# Spin silence of a negative-U defect: limits and scaling

A silicon dangling bond (K centre) in Si₃N₄ is modelled here as an amphoteric defect that holds zero, one or two electrons in one orbital. These occupations are the charge states $+$, $0$ and $-$. An unpaired spin is present in the neutral state alone, so the paramagnetic fraction of the defects is the neutral fraction $f_0$.

The model has a temperature of 300 K and an assumed correlation energy $U=$ −0.2 eV. All results below belong to this model. Cover the text after each **Predict** and commit to an answer before reading on.

## 1. Premises and weights

Measured from the empty orbital, the energies are

| state | electrons | energy | degeneracy |
|---|---|---|---|
| $+$ | 0 | $0$ | 1 |
| $0$ | 1 | $E_1$ | 2 |
| $-$ | 2 | $2E_1+U$ | 1 |

The premises are these:

- $E_1$ and $U$ include lattice relaxation and do not depend on temperature.
- The defects are identical, independent and in equilibrium with a Fermi level $\mu$.
- There is no magnetic field unless one is introduced explicitly.

With $k$ the Boltzmann constant, the grand-canonical weights are

$$w_+=1,\qquad w_0=2e^{(\mu-E_1)/kT},\qquad w_-=e^{(2\mu-2E_1-U)/kT}.$$

**Predict.** Where must $\mu$ lie for equal densities of plus and minus states?

Setting $w_+=w_-$ makes the last exponent zero:

$$\mu_0=E_1+\frac U2 .$$

The spin degeneracy does not enter, because it belongs to the neutral state. In the model, $\mu_0-E_1=$ −0.100 eV. If the defects carry the only charges in the nitride, charge neutrality requires equal plus and minus densities and therefore selects this Fermi level.

## 2. Dimensional analysis

The weights contain the energies $U$, $kT$ and $\mu-E_1$. A dimensionless fraction can depend on their ratios alone, and three energies give two independent ratios. A convenient pair is

$$u=\frac{U}{kT},\qquad x=\frac{\mu-\mu_0}{kT}.$$

Dividing all three weights by $e^x$ turns them into $e^{-x}$, $2e^{u/2}$ and $e^{x}$. Hence

$$f_0=\frac{2e^{u/2}}{2e^{u/2}+e^x+e^{-x}}=\frac{1}{1+e^{-u/2}\cosh x}.$$

The fraction is even in $x$: moving the Fermi level up or down from $\mu_0$ by the same amount has the same effect on the spins.

At the midpoint, $x=0$, the two ratios reduce to one:

$$f_0=\frac{1}{1+e^{-U/(2kT)}}=\frac12\left[1+\tanh\frac u4\right].$$

For the model, $u=$ −7.74 and $f_0=$ 0.0205.

**Predict.** Two neutral defects can exchange an electron and become a $+/-$ pair. The energy change is $U$. Why does the exponent contain $U/2$?

The product of weights answers this. From the three fractions,

$$\frac{f_0^2}{f_+f_-}=\frac{w_0^2}{w_+w_-}=4e^{u}.$$

The energy $U$ belongs to two neutral defects, so it governs $f_0^2$. Taking the square root gives each neutral defect half of it. Using $e^{u}$ as the neutral fraction would give 4.37 × 10⁻⁴ in the model, instead of 0.0205.

## 3. The correlation energy: sign and size

Keep $x=0$ and vary $U$ at fixed temperature.

**Predict.** What is $f_0$ at $U=0$?

It is $1/2$. All four microstates then have equal weight, and two of them are neutral. Expanding the hyperbolic tangent about this point gives the regime $|u|\ll1$:

$$f_0=\frac12+\frac u8-\frac16\left(\frac u4\right)^3+\dots$$

For large negative $u$, put $b=e^{u/2}$. Then $f_0=b/(1+b)$, and the geometric series gives

$$f_0=e^{-|U|/(2kT)}-e^{-|U|/kT}+\dots\qquad(U<0).$$

This is spin silence: the neutral fraction falls exponentially with $|U|/(2kT)$. For large positive $u$ the same expression gives

$$f_0=1-e^{-U/(2kT)}+e^{-U/kT}-\dots\qquad(U>0).$$

The two cases are mirror images, since $f_0(u)+f_0(-u)=1$. Reversing the sign of the model's $U$ would raise the neutral fraction from 0.0205 to 0.980.

There are three useful crossovers.

1. At $U=0$ the neutral fraction equals the combined charged fraction.
2. At $2e^{u/2}=1$, or $U=-2kT\ln2$, it equals the plus fraction and the minus fraction separately. In the model this is $U=$ −35.8 meV.
3. The leading exponential exceeds the full $f_0$ by the relative amount $b/f_0-1=b$.

The last measure fixes the start of the exponential regime. For a relative tolerance $\varepsilon$, the leading exponential suffices when

$$|U|\ge2kT\ln\frac1\varepsilon .$$

With $\varepsilon=$ 0.1, the boundary is 0.119 eV. The model's $|U|$ lies above it.

## 4. Temperature

Now fix $U<0$ and write $y=|U|/(2kT)$. Then $f_0=1/(1+e^y)$.

**Predict.** Can heating make more than half of the defects neutral?

It cannot within these premises, because $y>0$ at every finite temperature. The low- and high-temperature forms are

$$f_0=e^{-y}-e^{-2y}+\dots\quad(y\gg1),\qquad f_0=\frac12-\frac y4+\dots\quad(y\ll1).$$

The table compares the full result with both limits.

| $T$ (K) | $y$ | full $f_0$ | $e^{-y}-e^{-2y}$ | $1/2-y/4$ |
|---|---|---|---|---|
| 200 | 5.80 | 0.00301 | 0.00301 | −0.951 |
| 300 | 3.87 | 0.0205 | 0.0205 | −0.467 |
| 600 | 1.93 | 0.126 | 0.124 | 0.0165 |
| 1200 | 0.967 | 0.275 | 0.236 | 0.258 |

The last column is negative for $y>2$, where the truncated high-temperature series cannot represent a fraction.

An Arrhenius plot of $f_0$ has the local activation energy

$$E_a=-\frac{d\ln f_0}{d(1/kT)}=\frac{|U|}{2}(1-f_0).$$

It tends to $|U|/2$ on cooling and to $|U|/4$ on heating. At 300 K it is 0.0980 eV.

### The spin response has its own crossover

Apply a weak magnetic field $B$. With $g$ the electron $g$ factor and $\mu_B$ the Bohr magneton, the two neutral states shift by $\pm g\mu_BB/2$. Put $\eta=g\mu_BB/(2kT)$. For defect density $N$, the spin magnetisation is

$$M_s=N\frac{g\mu_B}{2}f_0\tanh\eta
\simeq N\frac{g^2\mu_B^2B}{4kT}f_0\qquad(\eta\ll1),$$

where $f_0$ in the last form is the zero-field fraction.

**Predict.** Heating creates neutral defects but also weakens the alignment of each spin. Which effect wins?

At fixed weak field, $M_s\propto f_0/T\propto y/(1+e^y)$. This function vanishes for $y\to0$ and for $y\to\infty$. Its derivative is zero when

$$1+e^y=ye^y,\qquad\text{or}\qquad (y-1)e^{y-1}=e^{-1}.$$

With $W$ the principal Lambert function, the solution is $y_*=1+W(e^{-1})=$ 1.28. The maximum therefore lies at

$$T_*=\frac{|U|}{2ky_*},$$

which is 908 K in the model. Below $T_*$, heating strengthens the spin response because the gain in neutral defects wins. Above $T_*$, the loss of alignment wins.

## 5. Fermi level away from the midpoint

Let an external reservoir set $\mu$, so that $x$ is free.

**Predict.** For $U<0$, is there a Fermi level at which the neutral state has the lowest energy?

Let $e=E_1-\mu$. The energies including $-\mu$ per electron are $0$, $e$ and $2e+U$. The neutral state would need $e<0$ and also $e<2e+U$, hence $e>-U=|U|$. These conditions contradict each other. The neutral state thus appears by thermal excitation, with its largest fraction at $x=0$.

Near the midpoint, $\cosh x=1+x^2/2+\dots$. Writing $F=f_0(x=0)$,

$$f_0=F\left[1-\frac{1-F}{2}x^2+\dots\right].$$

Far from it, expansion in $e^{-|x|}$ gives

$$f_0=2b\,e^{-|x|}-4b^2e^{-2|x|}+\dots$$

The flat value $F$ and the leading tail intersect where $2be^{-|x|}=F$. Since $b/F=1+b$,

$$|\mu-\mu_0|_c=kT\ln\left[2(1+e^{u/2})\right].$$

This crossover has two limits. For large negative $u$ it tends to $kT\ln2$, set by temperature alone. For large positive $u$ it tends to $U/2+kT\ln2$, set mainly by the correlation energy. The model gives 18.5 meV; with the sign of $U$ reversed it would be 118 meV.

The plot below shows the full $f_0$ against the distance of the Fermi level from the midpoint at 300 K, for the model's $U=$ −0.2 eV and for the same size of $U$ with positive sign; vertical lines mark the two crossovers. Both curves start flat and end in exponential tails of equal slope on the logarithmic scale. Positive $U$ gives a higher and much wider plateau, while for negative $U$ the neutral fraction is small even at its maximum.

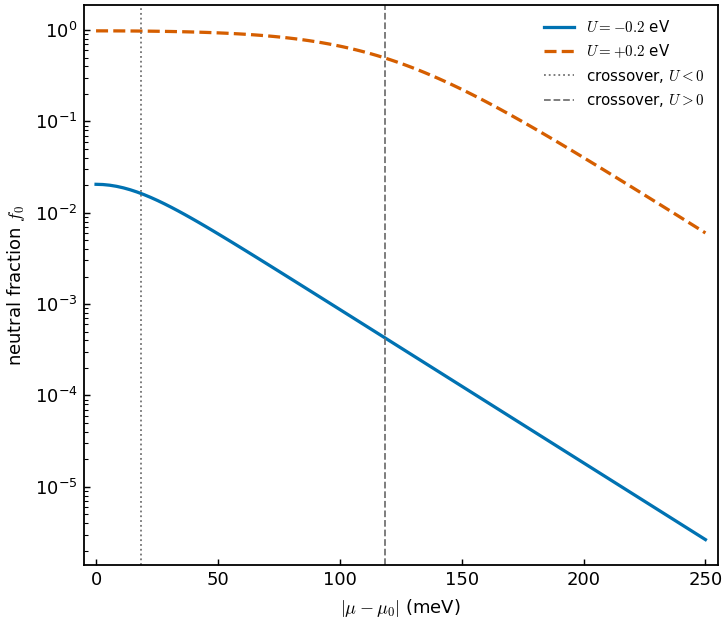

## 6. Stored charge instead of a reservoir

In a charge-trap layer the stored charge can be the controlled quantity. Define the net number of stored electrons per defect as

$$r=f_--f_+=\frac{\sinh x}{\cosh x+b},\qquad -1<r<1.$$

Assume that the stored electrons redistribute to equilibrium among a large number of defects.

**Predict.** Store half an electron per defect. Does a negative-U layer acquire many unpaired spins?

Use $f_++f_-=1-f_0$ together with the product rule of Section 2:

$$f_0^2=b^2\left[(1-f_0)^2-r^2\right].$$

The solution between 0 and 1 is

$$f_0=\frac{b(1-r^2)}{b+\sqrt{1-r^2+b^2r^2}}.$$

For $r=$ 0.5, the model gives 0.0177, which is less than the uncharged value 0.0205. With $U$ reversed in sign, the same stored charge gives 0.500. In the negative-U model at this charge, the plus fraction is lower by 0.249 and the minus fraction higher by 0.251 than at $r=0$. The added electrons thus appear mainly as a net conversion of plus states into minus states.

The limits of the formula are:

- **Small charge.** $f_0=F-br^2/2+\dots$
- **Strongly negative $U$ at fixed $|r|<1$.** $f_0=b\sqrt{1-r^2}-b^2+\dots$
- **Nearly complete charging.** With $s=1-|r|$ and $s\to0$ at fixed $b$, $f_0=s-s^2/(2b^2)+\dots$
- **Strongly positive $U$ near zero charge.** Here $f_0$ is close to 1, so the quadratic equation gives $1-f_0\simeq\sqrt{r^2+b^{-2}}$. The crossover is at $|r|=b^{-1}=e^{-u/2}$.

The third limit shows where pairing ceases to control the last missing charge. For $b\ll1$ and $s\ll1$, the second limit becomes $b\sqrt{2s}$. It meets the line $f_0=s$ at

$$1-|r|=2b^2=2e^{u}.$$

In the model this is 8.73 × 10⁻⁴. Closer to complete charging, the few defects that depart from the majority charge state are mostly neutral.

## 7. One defect or a whole cell

A fraction can be small while the number of spins is not. Take an assumed defect density of 10¹⁹ cm⁻³, an assumed nitride thickness of 6 nm and an assumed cell area of 3000 nm². The cell then holds $m=$ 180 defects. Let a reservoir keep $\mu=\mu_0$, so the defects remain statistically independent.

**Predict.** Is such a cell likely to contain no unpaired spin?

The mean number of spins is $mf_0=$ 3.68. The probability of finding none is

$$P_0=(1-f_0)^m=\exp\left[-m\left(f_0+\frac{f_0^2}{2}+\dots\right)\right],$$

which is 0.0242 in the model. For $mf_0\ll1$, $P_0\simeq1-mf_0$; for $mf_0\gg1$ it is exponentially small. The crossover $mf_0=1$ requires, for $m>2$,

$$|U|=2kT\ln(m-1),$$

or 0.268 eV for this cell. Silence of a whole cell thus demands a correlation energy that grows logarithmically with the number of defects.

## 8. Map of the crossovers

**Predict.** Before reading the last column, decide which boundaries move when the temperature doubles at fixed $U$.

| varied quantity | what changes there | location | model value |
|---|---|---|---|
| $U$ | neutral equals each charged fraction | $-2kT\ln2$ | −35.8 meV |
| $\lvert U\rvert$, with $U<0$ | exponential form reaches tolerance $\varepsilon$ | $2kT\ln(1/\varepsilon)$ | 0.119 eV |
| $T$ | same tolerance, approached by cooling | $\lvert U\rvert/[2k\ln(1/\varepsilon)]$ | 504 K |
| $T$ | spin response is largest | $\lvert U\rvert/(2ky_*)$ | 908 K |
| $\lvert\mu-\mu_0\rvert$ | flat top meets exponential tail | $kT\ln[2(1+e^{u/2})]$ | 18.5 meV |
| $1-\lvert r\rvert$ | pairing gives way to single neutral defects | $2e^{u}$ | 8.73 × 10⁻⁴ |
| $\lvert U\rvert$, with $U<0$ | mean of one spin per cell | $2kT\ln(m-1)$ | 0.268 eV |

The two temperature boundaries stay in place, because they are fixed by $U$. The other five move. Those in $U$ double, while those in $\mu$ and $r$ also change through $e^{u/2}$ and $e^u$.

At 300 K the model lies inside the exponential regime for a single defect, yet its $|U|$ is below the value for one spin per cell. The defect is nearly silent by fraction, while the cell still contains more than one unpaired spin on average.